# Vacancy pile-up at a blocking boundary with distributed sinks

**Student:** A current drives vacancies along a wire toward an end that they cannot cross. They keep arriving and none gets through. How can the concentration there be steady?

**Lecturer:** It is steady if sinks near the end remove vacancies as fast as the drift delivers them. We will find the concentration at which that happens, from five premises.

1. The transport path is a thin layer of constant cross-section, such as the interface between a metal line and its cap. One coordinate $x\ge 0$ measures distance from the end, and $c(x,t)$ is the number of vacancies per unit volume of the layer. Until we give it a length, the path is semi-infinite and $c$ is bounded as $x\to\infty$.
2. The vacancies form a dilute ideal solution. The temperature $T$ and their diffusivity $D_v$ are uniform and constant.
3. The current exerts a uniform, constant force $F$ on each vacancy. We count $F$ positive when it points toward the end.
4. Sinks are spread uniformly along the path. They capture each vacancy with probability $1/\tau$ per unit time and emit vacancies at a fixed rate. The time $\tau$ and the equilibrium concentration $c_0$ do not depend on position, time, current or mechanical stress. There is no other exchange through the sides of the layer.
5. The end at $x=0$ is fixed and blocking: it neither passes nor absorbs vacancies.

## The transport equation

**Student:** I object to the third premise. Electrons push atoms. How can they push an empty site?

**Lecturer:** A vacancy moves when an atom jumps into it, so its displacement is opposite to the atom's. We take the net force on a jumping atom to point along the electron flow, toward the anode. The work done in a jump is then the same as if an equal force pulled the vacancy toward the cathode. With the cathode end at $x=0$, we write

$$F=Z^*e\rho j,$$

where $e$ is the elementary charge, $\rho$ the resistivity of the line, $j$ the magnitude of its current density and $Z^*$ the magnitude of the effective charge number. This relation defines $Z^*$.

A force $F$ toward the end corresponds to a potential energy $Fx$. For an ideal solution, the chemical potential including this energy and measured from equilibrium at the end is

$$\mu=k_BT\ln\frac{c}{c_0}+Fx,$$

with $k_B$ the Boltzmann constant. The Einstein relation gives the mobility $D_v/k_BT$. The flux, counted positive along $+x$, is the concentration times the mobility times $-\partial\mu/\partial x$:

$$J=-D_v\frac{\partial c}{\partial x}-uc,\qquad u=\frac{D_vF}{k_BT}. \tag{1}$$

So $u$ is the drift speed toward the end, and the drift term has a minus sign because that direction is $-x$.

**Student:** And the sinks? If you use a linear relaxation term, you have already assumed that the pile-up is small.

**Lecturer:** The linear form follows from premise 4 without an expansion in the excess. Capture removes $c/\tau$ vacancies per unit volume and time. In equilibrium emission balances capture, so the fixed emission rate is $c_0/\tau$. The net loss is $(c-c_0)/\tau$, and counting the vacancies in a slice of the path gives

$$\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}-\frac{c-c_0}{\tau}. \tag{2}$$

## The steady profile

**Lecturer:** Put $y=c-c_0$, set the time derivative to zero and insert (1) into (2). The constant part $-uc_0$ of the flux has no gradient, so, with primes for derivatives in $x$,

$$D_v\,y''+u\,y'-\frac{y}{\tau}=0. \tag{3}$$

The trial solution $e^{rx}$ requires $D_vr^2+ur-1/\tau=0$. The product of the two roots is $-1/(D_v\tau)$, so one is negative and one positive. Call them $-k_1$ and $+k_2$:

$$k_1=\frac{Q+u}{2D_v},\qquad k_2=\frac{Q-u}{2D_v},\qquad Q=\sqrt{u^2+\frac{4D_v}{\tau}}. \tag{4}$$

Since $Q>|u|$, both $k_1$ and $k_2$ are positive. Subtracting and multiplying them gives

$$k_1-k_2=\frac{u}{D_v},\qquad k_1k_2=\frac{1}{D_v\tau}. \tag{5}$$

The general solution of (3) combines $e^{-k_1x}$ and $e^{k_2x}$. The second is unbounded, so premise 1 removes it and leaves

$$c(x)=c_0+A\,e^{-k_1x}.$$

**Student:** At a reflecting wall I would set $c'(0)=0$. That gives $A=0$ and no pile-up at all.

**Lecturer:** It also leaves a flux $-uc_0$ passing through the wall, against premise 5. Blocking means that the total flux vanishes, so diffusion away from the wall has to cancel the drift toward it. Insert the profile into (1), and use $D_vk_1-u=D_vk_2$ from (5):

$$J(x)=-uc_0+(D_vk_1-u)A\,e^{-k_1x}=-uc_0+D_vk_2A\,e^{-k_1x}. \tag{6}$$

The condition $J(0)=0$ fixes $A=uc_0/(D_vk_2)$. With $k_2$ from (4), the relative excess at the end is

$$\boxed{\;\frac{c(0)-c_0}{c_0}=\frac{2u}{\sqrt{u^2+4D_v/\tau}-u}\;} \tag{7}$$

and it decays into the line over the length $1/k_1$.

**Student:** I distrust a denominator that is a difference. Can you get the same amplitude by counting vacancies?

**Lecturer:** The denominator is $Q-u$, which is positive for every finite $\tau$. For the count, integrate the steady form of (2) over the path. The flux is zero at the end and $-uc_0$ far from it, so

$$\frac{1}{\tau}\int_0^\infty (c-c_0)\,dx=J(0)-J(\infty)=uc_0. \tag{8}$$

The stored excess per unit cross-section is therefore $uc_0\tau$, the rate of delivery times the lifetime. For our exponential the integral is $A/k_1$, and hence

$$\frac{c(0)-c_0}{c_0}=u\tau k_1. \tag{9}$$

This equals $u/(D_vk_2)$ by the second relation in (5), so it is the same result as (7). The sinks and the drift set how many extra vacancies are stored. At a given drift speed $u$, diffusion enters through the thickness of the layer that holds them.

**Student:** Vacancies are being destroyed all the time, then. Is the metal itself in a steady state?

**Lecturer:** What is steady is the vacancy concentration. Each vacancy jump is an opposite atom jump, so the end region loses $uc_0$ atoms per unit cross-section and time. The sinks remove lattice sites at the same net rate. By premise 4 this removal leaves $c_0$ and $\tau$ unchanged, and (7) holds under that condition.

## Weak and strong drift

**Student:** Equation (7) has three parameters. Weak drift compared with what?

**Lecturer:** Define the diffusion length in one lifetime and a dimensionless drift:

$$\lambda=\sqrt{D_v\tau},\qquad P=u\sqrt{\frac{\tau}{D_v}}=\frac{u\tau}{\lambda}=\frac{F\lambda}{k_BT}. \tag{10}$$

Thus $P$ compares the distance drifted in one lifetime with the diffusion length. By (1) it is also the work done by the force over that length, in units of $k_BT$. Multiplying $k_1$ by $\lambda$ gives

$$s\equiv k_1\lambda=\frac{P}{2}+\sqrt{1+\frac{P^2}{4}},$$

and (5) becomes $k_2\lambda=1/s$ and $s-1/s=P$. Equation (9) then reads

$$\frac{c(0)-c_0}{c_0}=Ps=s^2-1,\qquad \frac{1}{k_1}=\frac{\lambda}{s}. \tag{11}$$

For $P\ll1$, expanding the square root gives $s=1+P/2+P^2/8+\dots$, so the excess is $P+P^2/2+\dots$ To leading order,

$$\frac{c(x)-c_0}{c_0}\simeq u\sqrt{\frac{\tau}{D_v}}\;\exp\left(-\frac{x}{\sqrt{D_v\tau}}\right). \tag{12}$$

The excess at the end is $u\sqrt{\tau/D_v}$, proportional to the current, and it occupies a layer of thickness $\sqrt{D_v\tau}$.

**Student:** Leading order does not tell me how much I lose by using it.

**Lecturer:** Equation (11) does. The full excess is the weak-drift value multiplied by $s$, and the full thickness is the weak-drift value divided by $s$. For $P>0$ the square root in $s$ lies between $1$ and $1+P/2$, so

$$\frac{P}{2}<s-1<P. \tag{13}$$

In the opposite limit, $P\gg1$, the ratio $s/P$ tends to $1$. The excess becomes $P^2=u^2\tau/D_v$, quadratic in the current, and the thickness shrinks to $\lambda/P=D_v/u$. In both limits the relative excess times the thickness is $u\tau$, as (8) demands.

**Student:** But particles pushed against a wall should follow the Boltzmann distribution, $c\propto e^{-Fx/k_BT}=e^{-ux/D_v}$. That has the thickness $D_v/u$ at any drift. Why does your weak-drift layer have a different one?

**Lecturer:** The Boltzmann profile is the solution of $J=0$ at every point. Putting our amplitude into (6) gives

$$J(x)=-uc_0\left(1-e^{-k_1x}\right).$$

This vanishes at the wall, so there the logarithmic slope $c'/c$ has the Boltzmann value $-u/D_v$. At every $x>0$ a flux flows to feed the sinks, and the Boltzmann argument does not apply.

The chemical potential at the end shows what replaces it. From (11), $c(0)/c_0=s^2$, and the definition of $s$ is equivalent to $\ln s=\operatorname{arsinh}(P/2)$. Therefore

$$\mu(0)=k_BT\ln\frac{c(0)}{c_0}=2k_BT\operatorname{arsinh}\frac{P}{2}. \tag{14}$$

For weak drift this is $k_BTP=F\lambda$, the work of the force over one diffusion length.

**Student:** Now reverse the current. For $P<-1$, equation (12) gives a negative concentration.

**Lecturer:** Equation (12) was derived for a drift of small magnitude. The steps leading to (7) and (11) did not use the sign of $u$, so they hold for the reversed current. Replacing $P$ by $-P$ turns $s$ into $s-P=1/s$. The ratio $c(0)/c_0=s^2$ then turns into its reciprocal, which is positive at any drift. An end that is enriched by some factor is depleted by the same factor when the current is reversed.

## A line of finite length

**Student:** Switch the sinks off, $\tau\to\infty$, and (7) diverges. A real wire holds a finite number of vacancies. I think you lost that when you discarded the growing exponential.

**Lecturer:** Then keep it. Take $u>0$ and a path of length $L$ that is blocked at both ends, and write

$$c-c_0=A\,e^{-k_1x}+B\,e^{-k_2(L-x)},$$

with new constants $A$ and $B$. Using (5) in (1) gives

$$J=-uc_0+D_vk_2A\,e^{-k_1x}-D_vk_1B\,e^{-k_2(L-x)}.$$

With $q_1=e^{-k_1L}$ and $q_2=e^{-k_2L}$, the conditions $J(0)=J(L)=0$ are

$$D_vk_2A-D_vk_1B\,q_2=uc_0,\qquad D_vk_2A\,q_1-D_vk_1B=uc_0.$$

Subtract $q_2$ times the second from the first to find $A$, and the second from $q_1$ times the first to find $B$. With $k_1k_2=1/(D_v\tau)$,

$$A=c_0u\tau k_1\frac{1-q_2}{1-q_1q_2},\qquad B=-c_0u\tau k_2\frac{1-q_1}{1-q_1q_2}.$$

The excess at $x=0$ is $A+Bq_2$, so

$$\frac{c(0)-c_0}{c_0}=u\tau\,\frac{k_1(1-q_2)-k_2q_2(1-q_1)}{1-q_1q_2}. \tag{15}$$

Since $k_2<k_1$, the single condition $k_2L\gg1$ sends both $q_1$ and $q_2$ to zero and returns (9). The semi-infinite result thus applies when $L\gg1/k_2=s\lambda$. This means $L\gg\sqrt{D_v\tau}$ for weak drift and $L\gg u\tau$ for strong drift.

Your limit, $\tau\to\infty$ at fixed $L$, violates that condition. In it $k_1\to u/D_v$ and $u\tau k_2\to1$, so that $q_2\to1$ and $u\tau(1-q_2)\to L$. Equation (15) becomes

$$\frac{c(0)}{c_0}\to\frac{uL/D_v}{1-e^{-uL/D_v}}. \tag{16}$$

This is finite. It is the end value of your Boltzmann profile, normalised so that its mean over the line is $c_0$.

## Reaching the steady state

**Student:** You have shown that a steady solution exists. Why should the vacancies ever settle into it?

**Lecturer:** Return to the semi-infinite path, and let $w(x,t)$ be the difference between a time-dependent solution and the steady one. Equations (1) and (2) are linear, so

$$\frac{\partial w}{\partial t}=\frac{\partial G}{\partial x}-\frac{w}{\tau},\qquad G=D_v\frac{\partial w}{\partial x}+uw=D_v\,e^{-ux/D_v}\frac{\partial}{\partial x}\left(e^{ux/D_v}w\right),$$

with $G=0$ at the wall. Measure the size of the difference by

$$W(t)=\int_0^\infty e^{ux/D_v}w^2\,dx.$$

We consider disturbances for which $W$ is finite and $e^{ux/D_v}wG$ vanishes at infinity. Differentiate $W$ and integrate by parts. Both boundary terms drop out, leaving

$$\frac{dW}{dt}=-\frac{2}{D_v}\int_0^\infty e^{ux/D_v}G^2\,dx-\frac{2W}{\tau}\le-\frac{2W}{\tau}. \tag{17}$$

Hence $\sqrt{W}$ decays at least as fast as $e^{-t/\tau}$. If the current is switched on with $c=c_0$ everywhere, the initial $w$ is proportional to $e^{-k_1x}$. The integrand of $W$ is then proportional to $e^{-Qx/D_v}$, so $W$ is finite at the start.

## A cap interface ending at a liner

**Student:** How large is the pile-up in a copper line whose cap interface ends at a tantalum liner?

**Lecturer:** We treat a model of that structure, in which the interface is the transport path and the liner is assumed to block it completely. The conditions are a temperature of 300 °C, that is 573.15 K, a current density of 2 × 10¹⁰ A/m², and a length of 20 μm between two blocked ends.

The remaining parameters are assumed: an interface vacancy diffusivity of 10⁻¹² m²/s, a relaxation time of 0.01 s, an effective charge number of 5 and a resistivity of 4 × 10⁻⁸ Ω m. The results belong to this model and are not measured properties of copper or tantalum.

The electric field $\rho j$ is 800 V/m, and the thermal energy $k_BT$ is 49.4 meV. The formulas then give:

| Quantity | Formula | Value |
|---|---|---|
| Force on a vacancy | $F=Z^*e\rho j$ | 4000 eV/m |
| Drift speed | $u=D_vF/k_BT$ | 81.0 nm/s |
| Diffusion length | $\lambda=\sqrt{D_v\tau}$ | 100 nm |
| Dimensionless drift | $P=F\lambda/k_BT$ | 0.00810 |
| Relative excess at the end | equation (7) | 0.8132 % |
| Weak-drift value of the excess | equation (12) | 0.8099 % |
| Layer thickness | $1/k_1$ | 99.6 nm |
| Chemical potential at the end | equation (14) | 0.400 meV |

The full excess is larger than the weak-drift value by 0.406 % of that value, within the bounds (13). The product $k_2L$ is 199, and the finite-length formula (15) agrees with (7) to all the figures printed.

**Student:** That is an excess of less than one percent. Is the force simply too weak to do more?

**Lecturer:** Over the whole line the force does work $FL$ equal to 1.62 times $k_BT$. Without sinks, equation (16) would give an excess of 102 % at the same current. With them, the chemical potential at the end is set by the work over one diffusion length, which is 0.400 meV. The model therefore holds an excess of 0.813 % at the liner, in a layer 99.6 nm thick.

The excess in the finite line levels off at the no-sink value (16) when we plot it against $\tau$, holding $u$ at 81.0 nm/s, $D_v$ at 10⁻¹² m²/s and $L$ at 20 μm. The semi-infinite result (7) keeps rising instead, and turns from the $\sqrt{\tau}$ growth of (12) toward growth in proportion to $\tau$ around $P=1$, where $\tau$ is 152 s. Our assumed 0.01 s lies far below this, where the three curves run together and the sinks limit the pile-up.

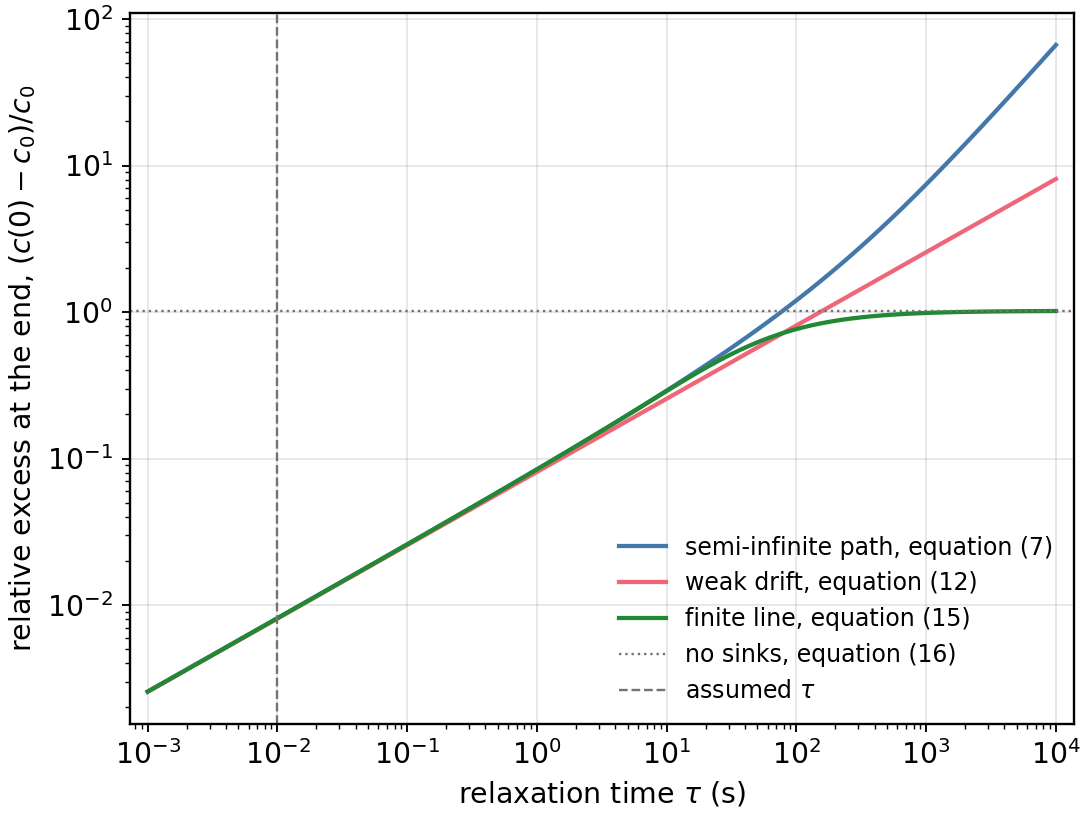

